# Appendix A. The Adler equation and the injection-locking range

A single-mode laser (the slave) that receives a weak monochromatic wave from another laser (the master) can be forced to oscillate at the master's frequency. This appendix derives the equation for the relative phase from the rate equations of field and carriers, solves it inside and outside the locking range, and determines which locked states are stable.

## Premises and conventions

Fields vary as $e^{-i\omega t}$, frequencies are angular unless divided by $2\pi$, and a dot denotes a time derivative. The cavity decay rates and the gain refer to energy, so the corresponding amplitude rates are half as large.

1. **One mode.** The slave's field is described by one complex amplitude $a(t)$, normalised so that $|a|^2$ is the stored energy. Its envelope varies slowly on the scale of the optical period and of the cavity round trip. The free-running frequency is $\omega_0$, the photon number is $n=|a|^2/\hbar\omega_0$, and the total energy decay rate is $\gamma$.

2. **One injection port.** A linear, lossless coupler joins the mode to one travelling mode outside and accounts for a part $\gamma_e\le\gamma$ of the decay. The incoming and outgoing amplitudes $s_{\rm in}$ and $s_{\rm out}$ are normalised so that their squared moduli are powers. Gain and other losses leave the coupler unchanged.

3. **The master.** It supplies $s_{\rm in}=\sqrt{P_{\rm in}}\,e^{-i\omega_{\rm in}t}$ and is unaffected by the slave. The power $P_{\rm in}$ is that which arrives in the spatial mode and polarisation of the port. The power $P_{\rm out}$ is that which the slave emits through the same port without injection.

4. **Gain.** The number $N$ of carriers is fed at a constant rate $J$ and decays with a lifetime $\tau$. The gain is $G=\gamma+G_N(N-N_{\rm th})$ with a constant $G_N>0$, and it has no direct dependence on $n$. The net gain is $g=G-\gamma$. The slave is above threshold, $J>N_{\rm th}/\tau$.

5. **Amplitude–phase coupling.** The carriers shift the mode frequency to $\omega_0+\alpha g/2$. The constant $\alpha\ge0$ is the linewidth enhancement factor.

6. **No noise.** Spontaneous emission into the mode and fluctuations of the pump and the master are left out.

The detuning is the master's frequency minus that of the free-running slave,

$$\Delta=\omega_{\rm in}-\omega_0 .$$

## The coupling coefficient

The strength with which the incoming wave drives the mode follows from energy conservation. Consider the cavity without gain and with the coupler as its sole loss. Linearity gives

$$\dot a=\left(-i\omega_0-\tfrac12\gamma_e\right)a+\kappa s_{\rm in},\qquad s_{\rm out}=Cs_{\rm in}+d\,a ,$$

with constants $\kappa$, $C$ and $d$. The first equation yields the rate of change of the stored energy, and the second the net power flowing in:

$$\frac{d|a|^2}{dt}=-\gamma_e|a|^2+2\,{\rm Re}\,(\kappa s_{\rm in}a^*),$$

$$|s_{\rm in}|^2-|s_{\rm out}|^2=(1-|C|^2)|s_{\rm in}|^2-|d|^2|a|^2-2\,{\rm Re}\,(Cd^*s_{\rm in}a^*).$$

For a lossless coupler these are equal for arbitrary $a$ and $s_{\rm in}$. Comparing terms gives $|C|=1$, $|d|^2=\gamma_e$ and $\kappa=-Cd^*$. We choose the phase references of the two travelling waves so that $\kappa$ and $d$ are real and positive. Then $\kappa=d=\sqrt{\gamma_e}$ and $C=-1$.

Restoring the gain, the other losses and the frequency shift, and counting one carrier lost for each photon gained by stimulated emission, we obtain

$$\dot a=\left[-i\omega_0+\tfrac12(1-i\alpha)\,g\right]a+\sqrt{\gamma_e}\,s_{\rm in}, \tag{A1}$$

$$\dot N=J-\frac{N}{\tau}-Gn . \tag{A2}$$

Without injection, a steady oscillation requires $g=0$, that is $N=N_{\rm th}$. Equation (A2) then fixes the photon number $n_0=(J-N_{\rm th}/\tau)/\gamma$. The free-running amplitude $A_0$ and output power are given by

$$A_0^2=\hbar\omega_0n_0,\qquad P_{\rm out}=\gamma_eA_0^2 . \tag{A3}$$

## Equations for amplitude, phase and gain

Write the field in the frame of the master,

$$a=A_0\,r(t)\,e^{i\phi(t)}e^{-i\omega_{\rm in}t},$$

with $r>0$. The slave's instantaneous frequency is $\omega_{\rm in}-\dot\phi$, so locking means that $\phi$ is constant. Inserting this form into (A1) and dividing by $A_0e^{i\phi}e^{-i\omega_{\rm in}t}$ gives

$$\dot r+ir\dot\phi=\left[i\Delta+\tfrac12(1-i\alpha)g\right]r+\omega_Le^{-i\phi}.$$

The coefficient of the last term is $\sqrt{\gamma_eP_{\rm in}}/A_0$. By (A3), $A_0=\sqrt{P_{\rm out}/\gamma_e}$, and therefore

$$\omega_L=\gamma_e\sqrt{\frac{P_{\rm in}}{P_{\rm out}}}. \tag{A4}$$

One factor $\sqrt{\gamma_e}$ comes from coupling the injected wave in, and the other from expressing the stored energy by the output power. At a given power ratio, $\omega_L$ is thus set by the coupler's rate $\gamma_e$ and is independent of the other losses. The real and imaginary parts of the field equation are

$$\dot r=\tfrac12gr+\omega_L\cos\phi, \tag{A5}$$

$$\dot\phi=\Delta-\tfrac12\alpha g-\frac{\omega_L}{r}\sin\phi . \tag{A6}$$

For the gain, multiply (A2) by $G_N$ and substitute $G_N(N-N_{\rm th})=g$, $J=N_{\rm th}/\tau+\gamma n_0$ and $n=n_0r^2$. This gives $\dot g=-g/\tau+G_Nn_0[\gamma-(\gamma+g)r^2]$. With the definitions

$$\omega_R^2=G_N\gamma n_0,\qquad \Gamma=\frac1\tau+\frac{\omega_R^2}{\gamma}, \tag{A7}$$

it becomes

$$\dot g=-\left(\frac1\tau+\frac{\omega_R^2r^2}{\gamma}\right)g-\omega_R^2\,(r^2-1). \tag{A8}$$

Equations (A5), (A6) and (A8) follow from the premises without further approximation. We call them the three-variable model.

## Reduction to the Adler equation

Put $r=1+u$ and drop terms that are smaller by a factor $u$ than terms kept. Equations (A5) and (A8) become

$$\dot u=\tfrac12g+\omega_L\cos\phi,\qquad \dot g=-\Gamma g-2\omega_R^2u .$$

Differentiating the second and inserting the first eliminates $u$:

$$\ddot g+\Gamma\dot g+\omega_R^2\,g=-2\omega_R^2\,\omega_L\cos\phi . \tag{A9}$$

The net gain is a damped oscillator driven by the injection. Its free motion is the relaxation oscillation, with natural frequency $\omega_R$ and, for $\Gamma<2\omega_R$, amplitude decay rate $\Gamma/2$.

Let $\nu$ be an upper bound on $|\dot\phi|$. In the forced motion, the terms $\ddot g$ and $\Gamma\dot g$ are of orders $\epsilon_1$ and $\epsilon_2$ relative to $\omega_R^2g$, where

$$\epsilon_1=\frac{\nu^2}{\omega_R^2},\qquad \epsilon_2=\frac{\Gamma\nu}{\omega_R^2}. \tag{A10}$$

We now add a seventh premise.

7. **Weak injection and small detuning.** Both $\epsilon_1\ll1$ and $\epsilon_2\ll1$, and the free relaxation oscillation is not excited.

The gain then follows the phase without delay:

$$g=-2\omega_L\cos\phi . \tag{A11}$$

According to (A5), this is the net gain that cancels the amplitude growth caused by the injected wave. Inserting it into (A6) with $r=1$ gives

$$\dot\phi=\Delta-\omega_L(\sin\phi-\alpha\cos\phi). \tag{A12}$$

For $\alpha=0$ this is the Adler equation,

$$\dot\phi=\Delta-\omega_L\sin\phi . \tag{A13}$$

For general $\alpha$, define

$$\theta=\arctan\alpha,\qquad K=\omega_L\sqrt{1+\alpha^2},\qquad \psi=\phi-\theta . \tag{A14}$$

Since $K\cos\theta=\omega_L$ and $K\sin\theta=\alpha\omega_L$, the injection term in (A12) equals $-K\sin(\phi-\theta)$, and

$$\dot\psi=\Delta-K\sin\psi . \tag{A15}$$

The injection acts on the phase in two ways: directly, through $\sin\phi$, and through the gain and the frequency shift, as $\alpha\cos\phi$. The two terms are in quadrature, which produces the factor $\sqrt{1+\alpha^2}$ and the offset $\theta$.

The reduction is consistent with its assumptions. Equation (A15) shows that we may take $\nu=|\Delta|+K$. From $u=-(\dot g+\Gamma g)/2\omega_R^2$ and (A11) it then follows that $|u|\le\omega_L(\nu+\Gamma)/\omega_R^2\le\epsilon_1+\epsilon_2$, so that $u$ is small.

## Inside the locking range

A constant solution of (A15) requires $\sin\psi=\Delta/K$. For

$$|\Delta|<K=\gamma_e\sqrt{1+\alpha^2}\,\sqrt{\frac{P_{\rm in}}{P_{\rm out}}} \tag{A16}$$

there are two such solutions in each interval of length $2\pi$, namely $\psi_s=\arcsin(\Delta/K)$ and $\pi-\psi_s$. A small displacement from a constant solution $\psi$ changes at the rate $-K\cos\psi$ times the displacement. The solution $\pi-\psi_s$ has a negative cosine and is unstable. The solution $\psi_s$ is stable, with the relaxation rate

$$\Lambda=K\cos\psi_s=\sqrt{K^2-\Delta^2}. \tag{A17}$$

The locked phase is $\phi_s=\theta+\arcsin(\Delta/K)$. It sweeps through an interval of length $\pi$ as the detuning crosses the locking range, whose half-width is $K$.

The same rate governs the approach from an arbitrary initial phase. Put $\eta=\psi-\psi_s$ and expand $\sin(\psi_s+\eta)$ with $K\sin\psi_s=\Delta$ and $K\cos\psi_s=\Lambda$:

$$\dot\eta=\Delta(1-\cos\eta)-\Lambda\sin\eta .$$

The variable $v=\cot(\eta/2)$ obeys $\dot v=-\dot\eta/[2\sin^2(\eta/2)]$. With the half-angle formulas this becomes the linear equation $\dot v=\Lambda v-\Delta$, whose solution is

$$v(t)=\frac{\Delta}{\Lambda}+\left[v(0)-\frac{\Delta}{\Lambda}\right]e^{\Lambda t}. \tag{A18}$$

The value $v=\Delta/\Lambda=\tan\psi_s$ corresponds to $\eta=\pi-2\psi_s$, the unstable solution. From any other displaced phase $|v|$ grows as $e^{\Lambda t}$, so that $\eta$ tends to zero, modulo $2\pi$, as $e^{-\Lambda t}$. At the edges $|\Delta|=K$ the two constant solutions merge and $\Lambda$ vanishes. There $v=v(0)-\Delta\,t$, and the displacement decays as $1/t$.

## Outside the locking range

For $|\Delta|>K$ the right-hand side of (A15) keeps the sign of $\Delta$, and the phase runs without stopping. Take $\Delta>K$. With $x=\tan(\psi/2)$, the time needed for an advance of $2\pi$ is

$$T=\int_{-\pi}^{\pi}\frac{d\psi}{\Delta-K\sin\psi}=\int_{-\infty}^{\infty}\frac{2\,dx}{\Delta\,(x-K/\Delta)^2+(\Delta^2-K^2)/\Delta}=\frac{2\pi}{\sqrt{\Delta^2-K^2}} .$$

The case $\Delta<-K$ follows from the symmetry of (A15) under reversal of both $\psi$ and $\Delta$. The time average of $\dot\phi$ is therefore

$$\Omega={\rm sgn}(\Delta)\sqrt{\Delta^2-K^2}, \tag{A19}$$

and $|\Omega|$ is the beat frequency. The slave's mean frequency is $\omega_{\rm in}-\Omega=\omega_0+(\Delta-\Omega)$. It is pulled towards the master by $\Delta-\Omega$, which has magnitude $K$ at the edges and approaches $K^2/2\Delta$ for $|\Delta|\gg K$, within the limits of premise 7.

The waveform of the beat can also be found. By (A15), $z=e^{i\psi}$ obeys $\dot z=i\Delta z-\tfrac12K(z^2-1)$. Try

$$z=\frac{w+i\rho}{1-i\rho w},\qquad w=e^{i\Omega(t-t_0)},$$

which has unit modulus for real $\rho$; the constant $t_0$ fixes the initial phase. After multiplication by $(1-i\rho w)^2$ the equation reads

$$i\Omega(1-\rho^2)\,w=(w^2-1)\left[\Delta\rho-\tfrac12K(1+\rho^2)\right]+iw\left[\Delta(1+\rho^2)-2\rho K\right].$$

The first bracket vanishes for $\rho=(\Delta-\Omega)/K$, the root with $|\rho|<1$. Then $K=2\Delta\rho/(1+\rho^2)$ and $\Omega=\Delta(1-\rho^2)/(1+\rho^2)$, so the second bracket equals $\Omega(1-\rho^2)$, as required. Expanding $z$ as a geometric series gives

$$e^{i\psi}=i\rho+(1-\rho^2)\sum_{m=1}^{\infty}(i\rho)^{m-1}w^m . \tag{A20}$$

With $r=1$, the intracavity field thus consists of lines at $\omega_{\rm in}-m\Omega$ with $m=0,1,2,\dots$ The line at the master's frequency carries a fraction $\rho^2$ of the energy. The line of order $m\ge1$ carries $(1-\rho^2)^2\rho^{2m-2}$, and these lines lie on the same side of the master as $\omega_0$. The fractions sum to one.

## The gain at the two edges

In (A16) the factor $\sqrt{1+\alpha^2}$ multiplies both edges, but the states at the two edges differ in their gain. Inserting $\phi_s=\psi_s+\theta$ into (A11) and using (A14) and (A17) gives

$$g=\frac{2(\alpha\Delta-\Lambda)}{1+\alpha^2}. \tag{A21}$$

At the edges $\Delta=\pm K$ this equals $\pm2\omega_L\sin\theta$. For $\alpha>0$ it passes through zero where $\alpha\Delta=\sqrt{K^2-\Delta^2}$, that is at $\Delta=\omega_L$. The locked slave therefore has a gain below its free-running threshold value in the asymmetric interval

$$-\omega_L\sqrt{1+\alpha^2}<\Delta<\omega_L . \tag{A22}$$

For $\omega_L<\Delta<K$ the gain exceeds the threshold value. There $\cos\phi_s<0$, and the injected wave removes the surplus energy by destructive interference.

To see the consequence, suppose that the cavity has a second mode, which receives no injection and has the same gain $G$ and a loss $\gamma+\delta\gamma$ with $\delta\gamma>0$. While empty, this mode leaves the equations unchanged, and a small energy in it grows at the rate $g-\delta\gamma$. In the limit $\delta\gamma\to0$ it stays empty in the interval (A22), which has the factor $\sqrt{1+\alpha^2}$ at one edge. If $\delta\gamma>2\omega_L\sin\theta$, it stays empty throughout the symmetric range (A16), because the largest gain in that range is the one at the positive edge.

## Stability against relaxation oscillations

Premise 7 sets the relaxation oscillation aside. To find out whether that oscillation is damped in a locked state, we return to the three-variable model with premises 1 to 6. Define

$$k=\frac{\omega_L}{r},\qquad X=k\cos\phi,\qquad Y=k\sin\phi .$$

Setting the time derivatives in (A5), (A6) and (A8) to zero gives

$$X=-\frac g2,\qquad r^2=\frac{1-g/(\tau\omega_R^2)}{1+g/\gamma},\qquad \Delta=\frac{\alpha g}{2}+Y,\qquad Y=\pm\sqrt{k^2-\frac{g^2}{4}} . \tag{A23}$$

We consider the closed curve of solutions that shrinks to $r=1$, $g=0$ as $\omega_L\to0$. Along it, $g$ varies between the two values at which $|g|r=2\omega_L$.

Linearising the three equations in $\delta r/r$, $\delta\phi$ and $\delta g/2$, and using $g/2=-X$, gives

$$\frac{d}{dt}\begin{pmatrix}\delta r/r\\ \delta\phi\\ \delta g/2\end{pmatrix}=M\begin{pmatrix}\delta r/r\\ \delta\phi\\ \delta g/2\end{pmatrix},\qquad M=\begin{pmatrix}-X&-Y&1\\ Y&-X&-\alpha\\ -W&0&-\tilde\Gamma\end{pmatrix},$$

where $\tilde\Gamma=1/\tau+\omega_R^2r^2/\gamma$ and $W=\omega_R^2r^2(1+g/\gamma)=\omega_R^2-g/\tau$. Perturbations proportional to $e^{\sigma t}$ require $\det(\sigma-M)=0$. Expansion along the last row yields

$$(\sigma+\tilde\Gamma)(\sigma^2+2X\sigma+k^2)+W(\sigma+X+\alpha Y)=0 . \tag{A24}$$

This is the cubic $\sigma^3+b_2\sigma^2+b_1\sigma+b_0=0$ with

$$b_2=\tilde\Gamma+2X,\qquad b_1=W+k^2+2X\tilde\Gamma,\qquad b_0=\tilde\Gamma k^2+W(X+\alpha Y).$$

By the Routh–Hurwitz criterion for a real cubic, the necessary and sufficient conditions for all roots to have negative real parts are $b_2>0$, $b_0>0$ and $H=b_2b_1-b_0>0$. Multiplying out,

$$H=W(\tilde\Gamma+X-\alpha Y)+2X(\tilde\Gamma^2+2X\tilde\Gamma+k^2). \tag{A25}$$

Since $|X|\le k$ and $|X-\alpha Y|\le k\sqrt{1+\alpha^2}$, for $W>0$ we have the bounds

$$b_2\ge\tilde\Gamma-2k,\qquad H\ge W\left(\tilde\Gamma-k\sqrt{1+\alpha^2}\right)-2k(\tilde\Gamma+k)^2 . \tag{A26}$$

The condition on $b_0$ locates the edges. Two neighbouring stationary states differ by a vector that $M$ maps to $(0,-\delta\Delta,0)$. Cramer's rule with $\det M=-b_0$ then gives $d\Delta/d\phi=b_0/(W+X\tilde\Gamma)$. As long as the denominator is positive, $b_0$ changes sign at the extrema of $\Delta$ along the curve of stationary states.

The condition on $H$ concerns the relaxation oscillation, as the limit $\omega_R\gg\Gamma,K$ shows. In this limit $r\to1$, $k\to\omega_L$, $\tilde\Gamma\to\Gamma$ and $W/\omega_R^2\to1$. For the root that remains finite, the term in (A24) proportional to $W$ must vanish, so

$$\sigma_1=-(X+\alpha Y)=-K\cos\psi ,$$

which reproduces (A17). The other two roots are $\pm i\omega_R$ to leading order. Their common real part follows from the sum of the three roots, which is $-b_2$, and equals $-(\Gamma+X-\alpha Y)/2$. Because $X-\alpha Y=K\cos(\phi+\theta)$,

$$\sigma_{2,3}=-\tfrac12\left[\Gamma+K\cos(\psi+2\theta)\right]\pm i\omega_R . \tag{A27}$$

For $K<\Gamma$ the bracket is positive at every phase, and the state $\psi_s$ is stable throughout the range (A16). In terms of power, this condition is

$$\frac{P_{\rm in}}{P_{\rm out}}<\frac{\Gamma^2}{\gamma_e^2\,(1+\alpha^2)} . \tag{A28}$$

For $K>\Gamma$, put $\beta=\arccos(\Gamma/K)$. The relaxation oscillation then grows where $|\psi_s+2\theta-\pi|<\beta$. For $\alpha>1$ the centre of this window, $\psi_s=\pi-2\theta$, lies inside the locking range at the positive detuning $K\sin2\theta$. For $\alpha>1$ and $K>\Gamma$, the stable interval that begins at the negative edge therefore ends at $\psi_s=\pi-2\theta-\beta$, and is

$$-K<\Delta<K\sin(2\theta+\beta). \tag{A29}$$

At the edges $\Delta=\mp K$ the bracket in (A27) equals $\Gamma\pm K\sin2\theta$. Within the limit $\omega_R\gg\Gamma,K$, the negative edge $-\omega_L\sqrt{1+\alpha^2}$ therefore remains a boundary of stable locking, whereas the states next to the positive edge become unstable once $K\sin2\theta>\Gamma$.

## Numerical illustration

Take as the slave a model distributed-feedback laser at a wavelength of 1550 nm, with $\alpha$ = 4 and an injection ratio $P_{\rm in}/P_{\rm out}$ of −30 dB. One facet serves as the port. The following parameters are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Free-running power through the port, $P_{\rm out}$ | 10 mW |
| Decay rate through the port, $\gamma_e$ | 50 ns⁻¹ |
| Total decay rate, $\gamma$ | 400 ns⁻¹ |
| Carrier lifetime, $\tau$ | 0.25 ns |
| Differential gain per carrier, $G_N$ | 4000 s⁻¹ |

The injected power is 0.0100 mW. Equation (A3) gives $n_0$ = 1.56 × 10⁶, and (A7) gives $\omega_R/2\pi$ = 7.95 GHz and $\Gamma$ = 10.2 ns⁻¹.

**Locking range.** From (A4), $\omega_L$ = 1.58 ns⁻¹, or $\omega_L/2\pi$ = 252 MHz, which would be the half-width for $\alpha=0$. The factor $\sqrt{1+\alpha^2}$ = 4.12 raises the half-width to $K/2\pi$ = 1.04 GHz and the full width to 2.08 GHz. The phase offset is $\theta$ = 76.0°. The interval (A22), in which the gain is below its threshold value, extends from −1.04 GHz to +0.252 GHz. A second mode stays empty over the whole symmetric range if its excess loss is above 3.07 ns⁻¹, which is 0.77 % of $\gamma$.

**A locked state.** At $\Delta/2\pi$ = 0.5 GHz the locked phase is $\phi_s$ = 105°. The relaxation rate (A17) is 5.71 ns⁻¹, corresponding to a time constant of 175 ps. The net gain (A21) is +0.806 ns⁻¹.

**An unlocked state.** At $\Delta/2\pi$ = 1.2 GHz the parameters (A10) are $\epsilon_1$ = 0.079 and $\epsilon_2$ = 0.058. Equation (A19) gives a beat frequency of 0.60 GHz. By (A20), the fractions of the intracavity energy are 0.33 at the master's frequency, 0.45 in the line $m=1$ and 0.15 in the line $m=2$.

The plot below shows $\Omega/2\pi$ against the detuning at an injection ratio of −30 dB, for the model laser with $\alpha$ = 4 and for the same laser with $\alpha=0$. The beat vanishes throughout the locking range, whose half-width the amplitude–phase coupling raises from 0.252 GHz to 1.04 GHz. Beyond the edges $|\Omega|$ rises as a square root, following (A19), and tends towards the line $\Omega=\Delta$ of the free-running slave; the vertical distance from that line is the frequency pulling.

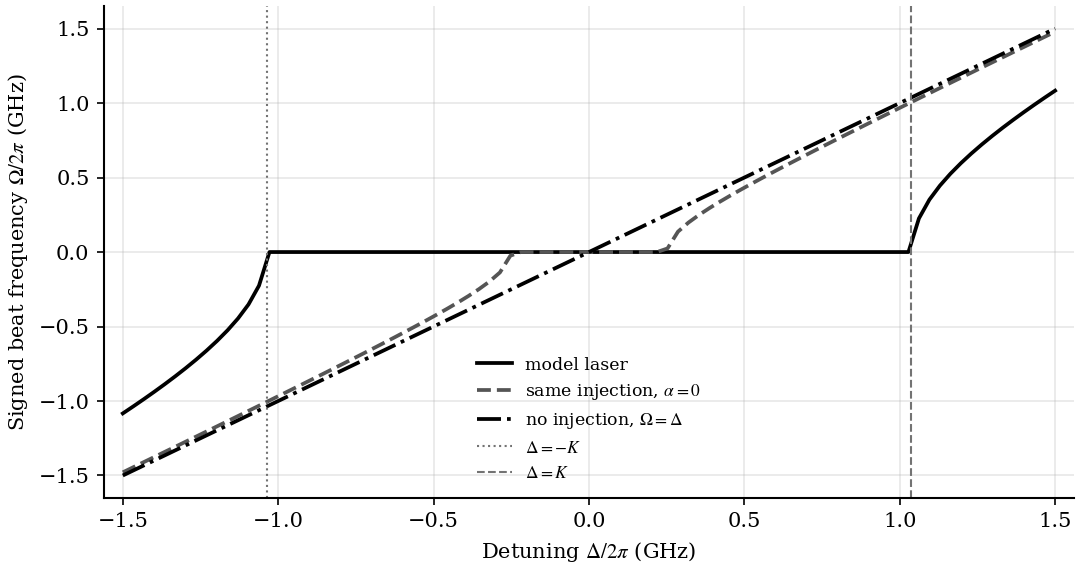

**Stability.** The ratio $K/\Gamma$ is 0.64, so (A28) is satisfied; its limit lies at an injection ratio of -26.1 dB. The three-variable model confirms the stability without the limit of large $\omega_R$. Along the curve (A23), $r$ stays between 0.9935 and 1.006. Inserting the least favourable values of $W$, $\tilde\Gamma$ and $k$ on this curve into (A26) gives the positive lower bounds 6.98 ns⁻¹ for $b_2$ and 8490 ns⁻³ for $H$. The sum $W+X\tilde\Gamma$ is positive as well. Stability is therefore decided by the sign of $b_0$, and the edges are its zeros.

The table compares the reduced formulas (A16), (A17) and (A27) with the solutions of (A23) and (A24).

| Quantity | Reduced formulas | Three-variable model |
|---|---|---|
| Negative edge, $\Delta/2\pi$ (GHz) | −1.038 | −1.031 |
| Positive edge, $\Delta/2\pi$ (GHz) | 1.038 | 1.044 |
| Phase relaxation rate at $\Delta=0$ (ns⁻¹) | 6.52 | 6.57 |
| Decay rate of the relaxation oscillation at $\Delta=0$ (ns⁻¹) | 2.25 | 2.23 |
| Frequency of the relaxation oscillation at $\Delta=0$ (GHz) | 7.95 | 7.92 |

The two columns agree to within one per cent. At zero detuning the relaxation oscillation decays more slowly than the phase displacement described by the Adler equation, so it is the longer-lived transient when both are excited. At −30 dB the model laser has a stable locked state at each detuning between −1.03 GHz and +1.04 GHz.